\section*{Squeeze-film flow between walls with unequal slip}

\textbf{Student:} A plate squeezes gas out of a gap of height $h$. With no slip, the volume flux per unit width is $h^3/(12\mu)$ times the pressure gradient, directed down the gradient. Now the lower wall has slip length $a$ and the upper wall has slip length $b$. Why can't I put the average slip length into the equal-slip formula and stop there?

\textbf{Lecturer:} Because the two walls don't carry the same shear stress once their slip lengths differ. Let us derive the flux and then compare it with your average. These are the premises.

\begin{itemize}
\item The gap is thin compared with the in-plane lengths, and inertia is neglected. At leading order the pressure $p$ is then independent of the height $z$, and wall slopes drop out of the slip conditions.
\item The gas is ideal, has uniform temperature and constant viscosity $\mu$, and obeys the viscous flow equation between the walls.
\item The walls are impermeable. The lower one, at $z=0$, is at rest; the upper one, at $z=h(x,y,t)$, moves along $z$ without tangential motion.
\item The tangential gas velocity at each wall equals the slip length times the velocity derivative along the normal pointing into the gas. Here $h>0$, $a\ge 0$ and $b\ge 0$.
\end{itemize}

Write $\mathbf u$ for the in-plane velocity, $\nabla$ for the in-plane gradient and $\mathbf G=-\nabla p$. The premises become
\begin{equation}
\mu\,\frac{\partial^2\mathbf u}{\partial z^2}=-\mathbf G,
\qquad
\mathbf u\big|_{0}=a\,\frac{\partial\mathbf u}{\partial z}\Big|_{0},
\qquad
\mathbf u\big|_{h}=-b\,\frac{\partial\mathbf u}{\partial z}\Big|_{h}.
\label{eq:problem}
\end{equation}

\textbf{Student:} The minus sign at the top looks arbitrary. Both walls slip in the same way.

\textbf{Lecturer:} They do, and that is why the sign is there. The normal into the gas points along $+z$ at the bottom and along $-z$ at the top. The derivative along it is therefore $+\partial/\partial z$ in one case and $-\partial/\partial z$ in the other.

\subsection*{The velocity profile}

\textbf{Lecturer:} Call the unknown gas velocities at the walls $\mathbf U_0$ and $\mathbf U_h$. The no-slip parabola already has the required second derivative. What is left has zero second derivative, so it is linear in $z$ and fixed by its two end values:
\begin{equation}
\mathbf u=\frac{\mathbf G}{2\mu}\,z(h-z)+\mathbf U_0\Big(1-\frac zh\Big)+\mathbf U_h\,\frac zh .
\label{eq:profile}
\end{equation}
Define $\mathbf s=\mathbf G h/(2\mu)$ and $\mathbf D=(\mathbf U_h-\mathbf U_0)/h$. Differentiating \eqref{eq:profile} gives $\mathbf s+\mathbf D$ at the bottom and $-\mathbf s+\mathbf D$ at the top. The slip conditions then read
\begin{equation}
\mathbf U_0=a(\mathbf s+\mathbf D),\qquad \mathbf U_h=b(\mathbf s-\mathbf D).
\label{eq:slip}
\end{equation}
Subtract the first from the second and use $\mathbf U_h-\mathbf U_0=h\mathbf D$:
\begin{equation}
h\mathbf D=(b-a)\mathbf s-(a+b)\mathbf D
\quad\Longrightarrow\quad
\mathbf D=\frac{b-a}{h+a+b}\,\mathbf s .
\label{eq:D}
\end{equation}
The denominator is positive, so the solution exists and is unique. Inserting it into \eqref{eq:slip} gives
\begin{equation}
\mathbf U_0=\frac{a(h+2b)}{h+a+b}\,\mathbf s,
\qquad
\mathbf U_h=\frac{b(h+2a)}{h+a+b}\,\mathbf s .
\label{eq:U}
\end{equation}

\textbf{Student:} So the slip velocity at the bottom depends on the slip length at the top?

\textbf{Lecturer:} Yes. The gas transmits shear between the walls. By \eqref{eq:D}, the velocity derivative into the gas at the bottom is $\mathbf s(h+2b)/(h+a+b)$, and at the top it is $\mathbf s(h+2a)/(h+a+b)$. The wall with the larger slip length has the smaller derivative, hence the smaller shear stress.

\subsection*{The flux and its factor}

\textbf{Lecturer:} Integrate \eqref{eq:profile} over the gap. The parabola contributes $h^3/6$ times $\mathbf G/(2\mu)$, and each linear term contributes $h/2$ times its wall velocity:
\begin{equation}
\mathbf q=\int_0^h\mathbf u\,dz=\frac{h^3}{12\mu}\mathbf G+\frac h2(\mathbf U_0+\mathbf U_h).
\label{eq:q}
\end{equation}
From \eqref{eq:U},
\begin{equation}
\mathbf U_0+\mathbf U_h=\frac{h(a+b)+4ab}{h+a+b}\,\frac{h\,\mathbf G}{2\mu}.
\label{eq:sum}
\end{equation}
Factor $h^3\mathbf G/(12\mu)$ out of \eqref{eq:q}. The slip term has prefactor $h^2/(4\mu)$, which is $3/h$ times $h^3/(12\mu)$, so
\begin{equation}
\mathbf q=-\frac{h^3F}{12\mu}\nabla p,
\qquad
F=1+\frac{3[h(a+b)+4ab]}{h(h+a+b)} .
\label{eq:F1}
\end{equation}
Over a common denominator, the numerator is $h^2+h(a+b)+3h(a+b)+12ab$. Therefore
\begin{equation}
\boxed{F=\frac{h^2+4h(a+b)+12ab}{h(h+a+b)}}
\label{eq:F}
\end{equation}

\textbf{Student:} For $a=b$ I should get one plus six times the slip length over the gap.

\textbf{Lecturer:} The numerator becomes $h^2+8ah+12a^2=(h+2a)(h+6a)$, and the denominator becomes $h(h+2a)$. The common factor cancels and leaves $F=1+6a/h$.

\textbf{Student:} Let me try to break it. Make the upper wall perfectly slippery. The flux should run away.

\textbf{Lecturer:} Let $b\to\infty$ at fixed $a$. The terms proportional to $b$ survive and give
\begin{equation}
\lim_{b\to\infty}F=\frac{4h+12a}{h}=4+\frac{12a}{h}.
\label{eq:free}
\end{equation}
This is finite because the lower wall still holds the gas back. For $a=0$ the limit is 4, which you can check separately. A shear-free wall is the midplane of a no-slip channel of height $2h$. Half of that channel's flux is proportional to $(2h)^3/2=4h^3$.

\subsection*{What is wrong with the average}

\textbf{Student:} Then show me how far off my average is.

\textbf{Lecturer:} Since $4ab=(a+b)^2-(a-b)^2$, the numerator of \eqref{eq:F} equals $(h+a+b)[h+3(a+b)]-3(a-b)^2$. Dividing by the denominator,
\begin{equation}
F=1+\frac{3(a+b)}{h}-\frac{3(a-b)^2}{h(h+a+b)} .
\label{eq:avg}
\end{equation}
The first two terms are your proposal, the equal-slip formula at slip length $(a+b)/2$. The last term is what it misses. Your average overestimates the flux whenever $a\neq b$.

How far off does your average get as one wall becomes more slippery? The plot shows the flow factor against $b/h$ for a lower wall without slip, $a=0$, from the full result \eqref{eq:F} and from the average slip length. The two agree while $b$ is much smaller than $h$, but for larger $b$ the average keeps rising, whereas the true factor levels off towards 4.

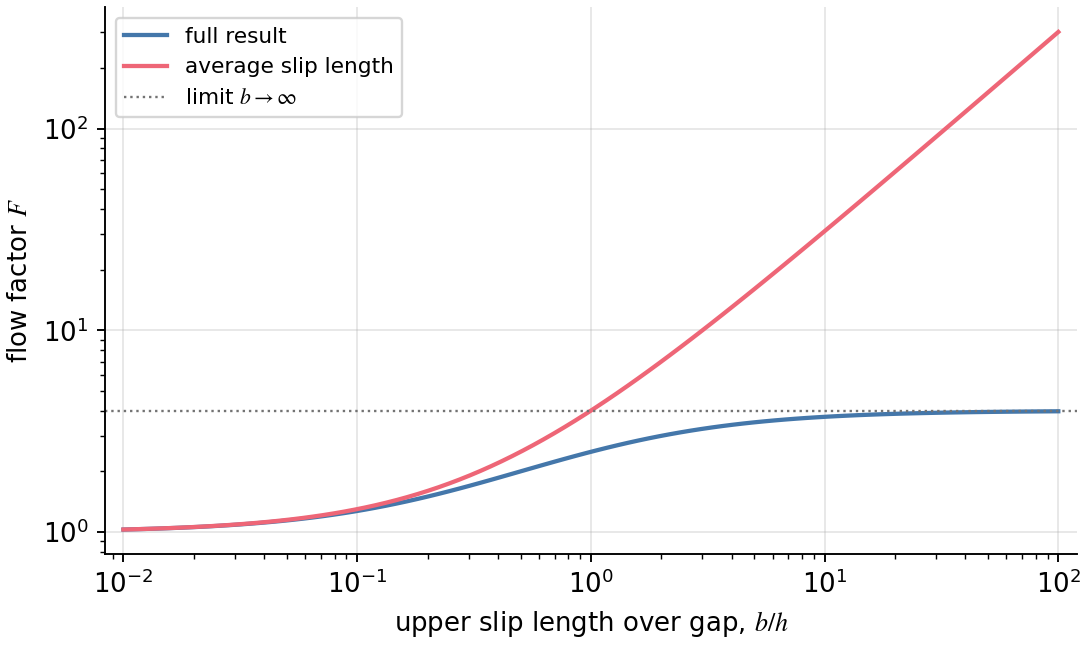

\textbf{Student:} That minus sign worries me. If I raise $a$ above $b$, the negative term grows. Could a more slippery wall reduce the flow?

\textbf{Lecturer:} No. You are changing the sum as well as the difference. Differentiate \eqref{eq:F1} at fixed $b$ and $h$. The numerator of the quotient rule is $(h+4b)(h+a+b)-h(a+b)-4ab=(h+2b)^2$, so
\begin{equation}
\frac{\partial F}{\partial a}=\frac{3(h+2b)^2}{h(h+a+b)^2}>0 .
\label{eq:mono}
\end{equation}
The same holds for $b$, because $F$ is unchanged when $a$ and $b$ are exchanged. Slip at either wall raises the conductance. At a fixed sum $a+b$, an unequal split lowers it.

\textbf{Student:} Fine, but I could fit one effective slip length $\ell$ at one gap, by setting $F=1+6\ell/h$, and use it at every other gap.

\textbf{Lecturer:} Solve for it using \eqref{eq:F1}, with $a+b>0$:
\begin{equation}
\ell=\frac{h(a+b)+4ab}{2(h+a+b)} .
\label{eq:ell}
\end{equation}
It depends on $h$. For $h\to\infty$ it tends to the arithmetic mean $(a+b)/2$; for $h\to0$ at fixed slip lengths the formula tends to the harmonic mean $2ab/(a+b)$. A value fitted at one gap carries over to another only if $a=b$, since
\begin{equation}
\frac{\partial\ell}{\partial h}=\frac{(a-b)^2}{2(h+a+b)^2}.
\label{eq:dell}
\end{equation}

\subsection*{Putting the factor into the Reynolds equation}

\textbf{Student:} The usual mass balance assumes that the gas sticks to the walls. With slip, the velocity at the upper wall isn't zero. Doesn't that add a term where $h$ varies in space?

\textbf{Lecturer:} It adds two terms, which cancel. Let $w$ be the velocity along $z$ and $\rho$ the density, which is independent of $z$ because $p$ and the temperature are. Integrate the continuity equation from $0$ to $h$. Moving the in-plane divergence outside the integral produces a boundary term:
\begin{equation}
h\frac{\partial\rho}{\partial t}+\nabla\!\cdot(\rho\mathbf q)-\rho\,\mathbf U_h\!\cdot\nabla h+\rho\,w\big|_h-\rho\,w\big|_0=0 .
\label{eq:mass}
\end{equation}
Impermeability gives $w|_0=0$ and $w|_h=\partial h/\partial t+\mathbf U_h\cdot\nabla h$. The terms in $\mathbf U_h$ cancel, and with \eqref{eq:F1}
\begin{equation}
\frac{\partial(\rho h)}{\partial t}=\nabla\!\cdot\left(\frac{\rho h^3F}{12\mu}\,\nabla p\right).
\label{eq:reynolds}
\end{equation}

\textbf{Student:} In a gas the slip length changes with pressure. You treated $a$ and $b$ as constants.

\textbf{Lecturer:} They were constant along $z$, which is the direction of integration, and $p$ doesn't vary along $z$. They may vary in the plane. That is why $F$ stays inside the divergence in \eqref{eq:reynolds}.

\subsection*{From flow factor to damping}

\textbf{Student:} I need a damping coefficient, not a flux.

\textbf{Lecturer:} Take a rigid, parallel strip of width $W$ and length $L$, and neglect flow through its short ends. Let $x$ run across the width, from $-W/2$ to $W/2$, with ambient pressure $p_0$ at both edges. The gap is $h_0$ plus a small displacement, the plate closes at constant speed $V$, and $p=p_0+\delta(x)$ with $\delta$ small and independent of time.

Keep first-order terms in \eqref{eq:reynolds}. The left side is $-\rho_0V$, where $\rho_0$ is the ambient density. On the right, $\nabla p$ is already first order, so $\rho$, $h$ and $F$ take their ambient values. The pressure dependence of the slip lengths enters at second order. Thus
\begin{equation}
\frac{h_0^3F_0}{12\mu}\,\frac{d^2\delta}{dx^2}=-V
\quad\Longrightarrow\quad
\delta=\frac{6\mu V}{F_0h_0^3}\Big(\frac{W^2}{4}-x^2\Big),
\label{eq:delta}
\end{equation}
where the edge conditions $\delta(\pm W/2)=0$ fix both constants. The integral of the bracket over the width is $W^3/6$. The force opposing the motion, divided by $V$, is
\begin{equation}
C=\frac LV\int_{-W/2}^{W/2}\delta\,dx=\frac{\mu LW^3}{F_0h_0^3}.
\label{eq:C}
\end{equation}
Slip divides the damping coefficient of this strip by $F_0$.

\subsection*{Numbers for platinum facing silicon nitride in hydrogen}

\textbf{Student:} Then give me numbers, and tell me which of them are assumptions.

\textbf{Lecturer:} The given conditions are a temperature $T$ of 300 K, a pressure of 100 kPa, a molecular mass $m$ of 2.016 amu, a gap of 2000 nm, and a strip 0.1 mm wide and 1 mm long. The gas model has an assumed viscosity of 9 × 10⁻⁶ Pa s. For the slip lengths we adopt Maxwell's slip law,
\begin{equation}
a=\frac{2-\sigma_a}{\sigma_a}\lambda,\qquad
b=\frac{2-\sigma_b}{\sigma_b}\lambda,\qquad
\lambda=\frac{\mu}{p_0}\sqrt{\frac{\pi k_{\mathrm B}T}{2m}},
\label{eq:maxwell}
\end{equation}
where $\lambda$ is the mean free path and $\sigma_a$, $\sigma_b$ are the fractions of molecules re-emitted diffusely. We assume 0.6 for the platinum wall and 0.9 for the nitride wall. The results belong to this model.

The mean free path is 125 nm. We take the slip law as a premise for $\lambda/h_0<1/10$; here the ratio is 0.0627, so the condition is met. The slip lengths are $a=$ 293 nm at the platinum and $b=$ 153 nm at the nitride. Equation \eqref{eq:F} gives
\begin{center}
$F_0=$ 1.657.
\end{center}

\textbf{Student:} And my average?

\textbf{Lecturer:} It gives 1.669, which is too large by 0.72\,\%. The effective slip length from \eqref{eq:ell} is 219 nm, below the arithmetic mean of 223 nm. By \eqref{eq:C}, the damping coefficient is 6.79 × 10⁻⁴ N\,s/m. With both slip lengths set to zero, the same strip would have 0.00112 N\,s/m.